# Two-sided filling of a slab and its dual series

**Premises.** A slab occupies $0\le x\le L$ and is uniform in the other two directions, so $L$ is the full thickness. It contains no solute at $t=0$, and from then on both faces are held at the concentration $C_s$. The diffusivity $D$ is constant, and the solute is neither trapped, consumed nor driven by a field. With

$$\xi=\frac{x}{L},\qquad \tau=\frac{Dt}{L^2},\qquad u=\frac{C}{C_s},$$

Fick's second law and its conditions read

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\tau)=u(1,\tau)=1,\qquad u(\xi,0)=0. \tag{1}$$

The initial value and the face values disagree at the corners, so the initial condition is taken in the mean-square sense: $\int_0^1u^2\,d\xi\to0$ as $\tau\to0$. If $Q$ is the amount of solute per unit area of the slab, the filled fraction is

$$F(\tau)=\frac{Q}{C_sL}=\int_0^1u\,d\xi .$$

## Problem 1. Where do the odd integers and the factor $8/\pi^2$ come from?

Solve (1) by separation of variables and find $F$.

**Solution.** Solutions can be superposed freely when their boundary values are zero, so expand the deficit $1-u$. It vanishes at both faces and starts at 1. Its modes are $\sin(k\pi\xi)\,e^{-k^2\pi^2\tau}$ with $k=1,2,\dots$, and their amplitudes are

$$b_k=2\int_0^1\sin(k\pi\xi)\,d\xi=\frac{2\,[1-(-1)^k]}{k\pi}.$$

*On the missing modes.* A mode with even $k$ is antisymmetric about the midplane, while the initial deficit is symmetric, so its amplitude is zero. Writing $k=2n+1$ for the others gives

$$u=1-\frac4\pi\sum_{n=0}^\infty\frac{\sin[(2n+1)\pi\xi]}{2n+1}\,e^{-(2n+1)^2\pi^2\tau}. \tag{2}$$

*On the prefactor.* For $\tau$ bounded away from zero, the exponentials make (2) and its derivatives converge uniformly, which permits termwise integration. Each odd mode has the mean value $2/(k\pi)$, and multiplying by the amplitude $4/(k\pi)$ gives the weight $8/(k^2\pi^2)$:

$$\boxed{F=1-\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{e^{-(2n+1)^2\pi^2Dt/L^2}}{(2n+1)^2}} \tag{3}$$

*On the starting value.* Parseval's theorem for the initial deficit states $\tfrac12\sum_k b_k^2=1$. This is $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, so the weights add up to one and $F(0)=0$.

## Problem 2. How can half-space profiles fit a finite slab?

Build a solution of (1) from complementary error functions, and show that it equals (2).

**Solution.** Define $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-s^2}ds$. Differentiation shows that $\operatorname{erfc}[(a\pm\xi)/(2\sqrt\tau)]$ obeys the diffusion equation for any constant $a$.

Start with one profile entering from each face. Each has the value 1 at its own face but adds an excess $\operatorname{erfc}[1/(2\sqrt\tau)]$ at the opposite face. Cancel these excesses by subtracting two image profiles that start one thickness outside the slab. The images spoil the face values by the smaller amount $\operatorname{erfc}[2/(2\sqrt\tau)]$, which the next pair restores. Repetition gives

$$u=\sum_{m=0}^\infty(-1)^m\left[\operatorname{erfc}\frac{m+\xi}{2\sqrt\tau}+\operatorname{erfc}\frac{m+1-\xi}{2\sqrt\tau}\right]. \tag{4}$$

*On the face values.* Put $E_m=\operatorname{erfc}[m/(2\sqrt\tau)]$. At either face the sum is $(E_0+E_1)-(E_1+E_2)+\dots$, which telescopes to $E_0=1$.

*On the initial value.* The brackets decrease with $m$, so the alternating sum lies between zero and its first bracket. That bracket is at most 2 and tends to zero at each interior point as $\tau\to0$. By dominated convergence, $u$ tends to zero in the mean square.

*On the equality with (2).* The difference $w$ of the two solutions vanishes at both faces. Integration by parts gives

$$\frac{d}{d\tau}\int_0^1w^2\,d\xi=-2\int_0^1\left(\frac{\partial w}{\partial\xi}\right)^2d\xi\le0 .$$

The integral of $w^2$ starts at zero and cannot grow, so $w=0$.

## Problem 3. Where is the square root of time hidden?

Integrate (4) over the slab and identify the leading term at short times.

**Solution.** Introduce the integrated error function

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}s\,ds=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z ,$$

and abbreviate $I_m=\operatorname{ierfc}[m/(2\sqrt\tau)]$, so that $I_0=1/\sqrt\pi$. The two terms in the $m$th bracket of (4) are mirror images, and each integrates to $2\sqrt\tau\,(I_m-I_{m+1})$. Hence

$$F=4\sqrt\tau\,\big[(I_0-I_1)-(I_1-I_2)+(I_2-I_3)-\dots\big].$$

Each $I_m$ with $m\ge1$ occurs twice with the same sign, which gives the dual series

$$\boxed{F=4\sqrt\tau\left[\frac1{\sqrt\pi}+2\sum_{m=1}^\infty(-1)^m\operatorname{ierfc}\frac{m}{2\sqrt\tau}\right]} \tag{5}$$

As $\tau\to0$ the sum over $m$ vanishes, leaving the short-time form

$$F_{\rm s}=4\sqrt{\frac\tau\pi}=\frac4L\sqrt{\frac{Dt}{\pi}} . \tag{6}$$

*On the factor 4.* A half-space with its surface held at $C_s$ takes up the predeposition dose $C_s\int_0^\infty\operatorname{erfc}[x/(2\sqrt{Dt})]\,dx=2C_s\sqrt{Dt/\pi}$. Two such doses divided by the capacity $C_sL$ give (6).

## Problem 4. In what sense are the two series dual?

Transform (3) into (5) without using the concentration profile.

**Solution.** Differentiation removes the denominators in (3):

$$\frac{dF}{d\tau}=8\sum_{n=0}^\infty e^{-(2n+1)^2\pi^2\tau}=4\sum_{n=-\infty}^{\infty}g(n),\qquad g(y)=e^{-4\pi^2\tau\,(y+1/2)^2}.$$

For a smooth, rapidly decreasing function such as this Gaussian, Poisson's summation formula states $\sum_n g(n)=\sum_m\hat g(m)$, with both sums over all integers and

$$\hat g(m)=\int_{-\infty}^\infty g(y)\,e^{-2\pi imy}\,dy=\frac{(-1)^m}{2\sqrt{\pi\tau}}\,e^{-m^2/(4\tau)} .$$

Therefore

$$\frac{dF}{d\tau}=\frac{2}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^\infty(-1)^me^{-m^2/(4\tau)}\right]. \tag{7}$$

Since $d(\sqrt\tau\,I_m)/d\tau=e^{-m^2/(4\tau)}/(2\sqrt{\pi\tau})$, integration from $F(0)=0$ returns (5).

*On the signs and the exponents.* The shift by $1/2$ in $g$, which encodes the odd modes, produces the alternating sign of the images. The Fourier transform also moves $\tau$ from the numerator of the exponent to the denominator. Both series hold for every $\tau>0$, but the terms of (3) fall faster as $\tau$ grows, and those of (5) fall faster as $\tau$ shrinks.

## Problem 5. How small is "exponentially small"?

Bound the error of the leading form of each series, and find where to switch from one to the other.

**Solution.** The $I_m$ decrease to zero, so the alternating sum in (5) is bounded by its first term: $0<F_{\rm s}-F<8\sqrt\tau\,I_1$. To bound $I_1$, exchange the two integrations in the definition of ierfc and set $s=z+v$. For $z>0$,

$$\operatorname{ierfc}z=\frac{2e^{-z^2}}{\sqrt\pi}\int_0^\infty v\,e^{-2zv-v^2}dv<\frac{e^{-z^2}}{2\sqrt\pi\,z^2},$$

where the inequality follows from $e^{-v^2}<1$. With $z=1/(2\sqrt\tau)$ this yields

$$0<\frac{F_{\rm s}-F}{F_{\rm s}}<4\tau\,e^{-1/(4\tau)}=\frac{4Dt}{L^2}\,e^{-L^2/(4Dt)} . \tag{8}$$

The bound vanishes faster than any power of $\tau$, so no power-law correction follows the square root in (6).

*On the length in the exponent.* The two entering profiles meet after a distance $L/2$, but the equation is linear, so their overlap leaves the uptake unchanged. The correction arises where a profile reaches the opposite face, at the distance $L$. Half of the term $-8\sqrt\tau\,I_1$ removes the tails that lie beyond the slab, and the other half comes from the first pair of images.

*On the long-time side.* Keeping the slowest mode of (3) gives

$$F_{\ell}=1-\frac8{\pi^2}e^{-\pi^2\tau}. \tag{9}$$

The omitted modes are positive, decay at least as fast as $e^{-9\pi^2\tau}$, and have the total weight $1-8/\pi^2$. Thus

$$0<F_\ell-F<\left(1-\frac8{\pi^2}\right)e^{-9\pi^2\tau}.$$

*On the switch.* Both forms overestimate $F$, so the smaller is the closer. The error $F_\ell-F$ falls with time. The error $F_{\rm s}-F$ rises from zero, because the bracket in (7) is less than 1. The two errors are therefore equal at a single time, and solving $F_{\rm s}=F_\ell$ gives $\tau_*=$ 0.0533, where $F=$ 0.520. The smaller of (6) and (9) has its largest absolute error there, namely 7.9 × 10⁻⁴.

The plot below shows the full series (3) with the leading forms (6) and (9) against $\tau$ on a logarithmic axis. The square root $F_{\rm s}$ follows $F$ at short times but eventually rises past 1, whereas $F_\ell$ follows $F$ at long times but tends to $1-8/\pi^2$ instead of zero as $\tau\to0$. Near $\tau_*=$ 0.0533 the three curves nearly coincide, so the two forms together cover the whole filling.

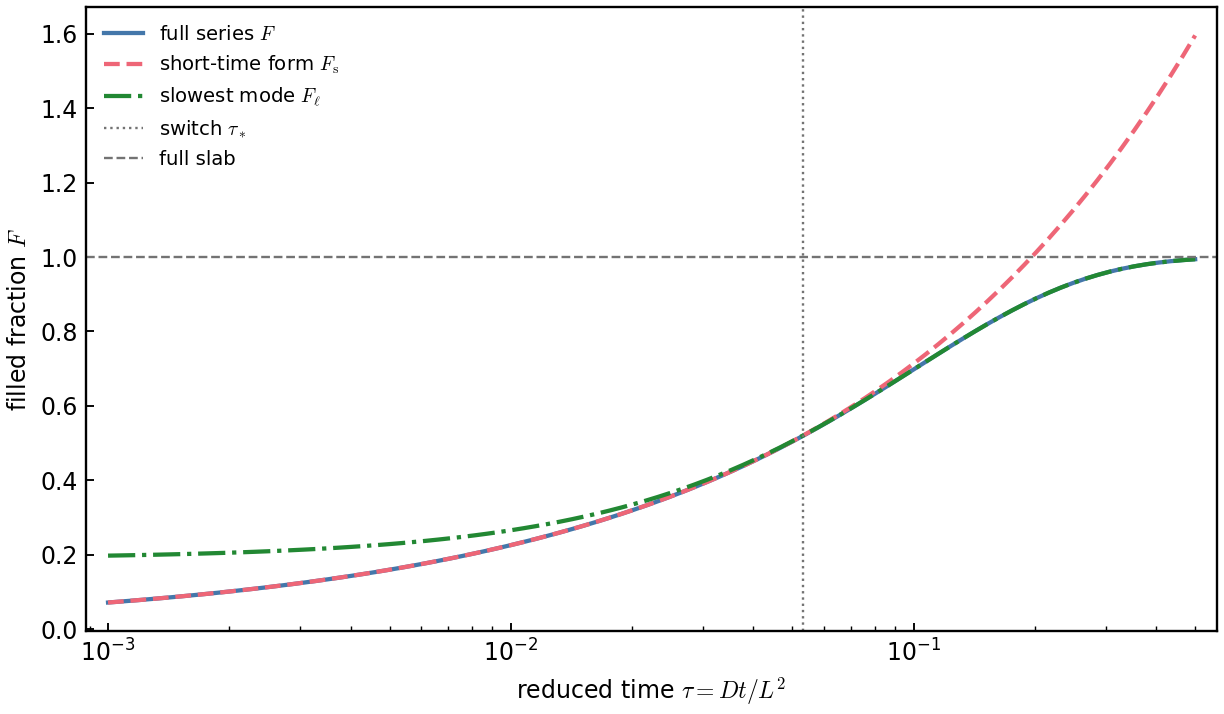

## Problem 6. Hydrogen in a silicon membrane

A silicon membrane of thickness 50 µm is exposed to a hydrogen source on both sides. Treat it as a model system that obeys the premises above, with a single mobile hydrogen species. Take an assumed diffusivity of 1 × 10⁻⁸ cm²/s and an assumed surface concentration of 1 × 10¹⁵ cm⁻³. Find the course of the filling, the times to reach $F=1/2$ and $F=$ 0.99, and the midplane concentration at those times.

**Solution.** All values below rest on the assumed parameters and belong to the model. The time scale is $L^2/D=$ 2500 s, and the capacity is $C_sL=$ 5.00 × 10¹² cm⁻². The switch from (6) to (9) falls at 133 s. The table takes $F$ from (3) and the midplane concentration from (4).

| $t$ (s) | $\tau$ | $F$ | $F_{\rm s}$ | $F_\ell$ | $C(L/2)/C_s$ |
|---|---|---|---|---|---|
| 25 | 0.010 | 0.2257 | 0.2257 | 0.2656 | 8.14 × 10⁻⁴ |
| 100 | 0.040 | 0.4512 | 0.4514 | 0.4538 | 0.154 |
| 250 | 0.10 | 0.6979 | 0.7136 | 0.6979 | 0.526 |
| 1000 | 0.40 | 0.9844 | 1.4273 | 0.9844 | 0.975 |

In the last row $F_{\rm s}$ exceeds 1, because (6) describes two half-spaces of unlimited capacity.

*On half filling.* This occurs before the switch, so set $F_{\rm s}=1/2$:

$$t_{1/2}\approx\frac{\pi}{64}\frac{L^2}{D}.$$

The estimate is 122.7 s, and it is a lower bound because $F<F_{\rm s}$. Solving (3) numerically gives 123.0 s. The midplane concentration is then 0.222 times $C_s$.

*On nearly complete filling.* This occurs after the switch, so invert (9):

$$t\approx\frac{L^2}{\pi^2D}\ln\frac{8}{\pi^2(1-F)} .$$

For $F=$ 0.99 the result is 1113 s, and the root of the full series (3) is 1113 s.

*On the lag of the midplane.* The slowest mode of (2) leaves the midplane deficit $(4/\pi)e^{-\pi^2\tau}$, while the mean deficit in (9) is $(8/\pi^2)e^{-\pi^2\tau}$. The ratio of midplane deficit to mean deficit therefore tends to $\pi/2$. When the model membrane reaches $F=$ 0.99, it holds 4.95 × 10¹² hydrogen atoms per cm², and its midplane concentration is 0.9843 times $C_s$.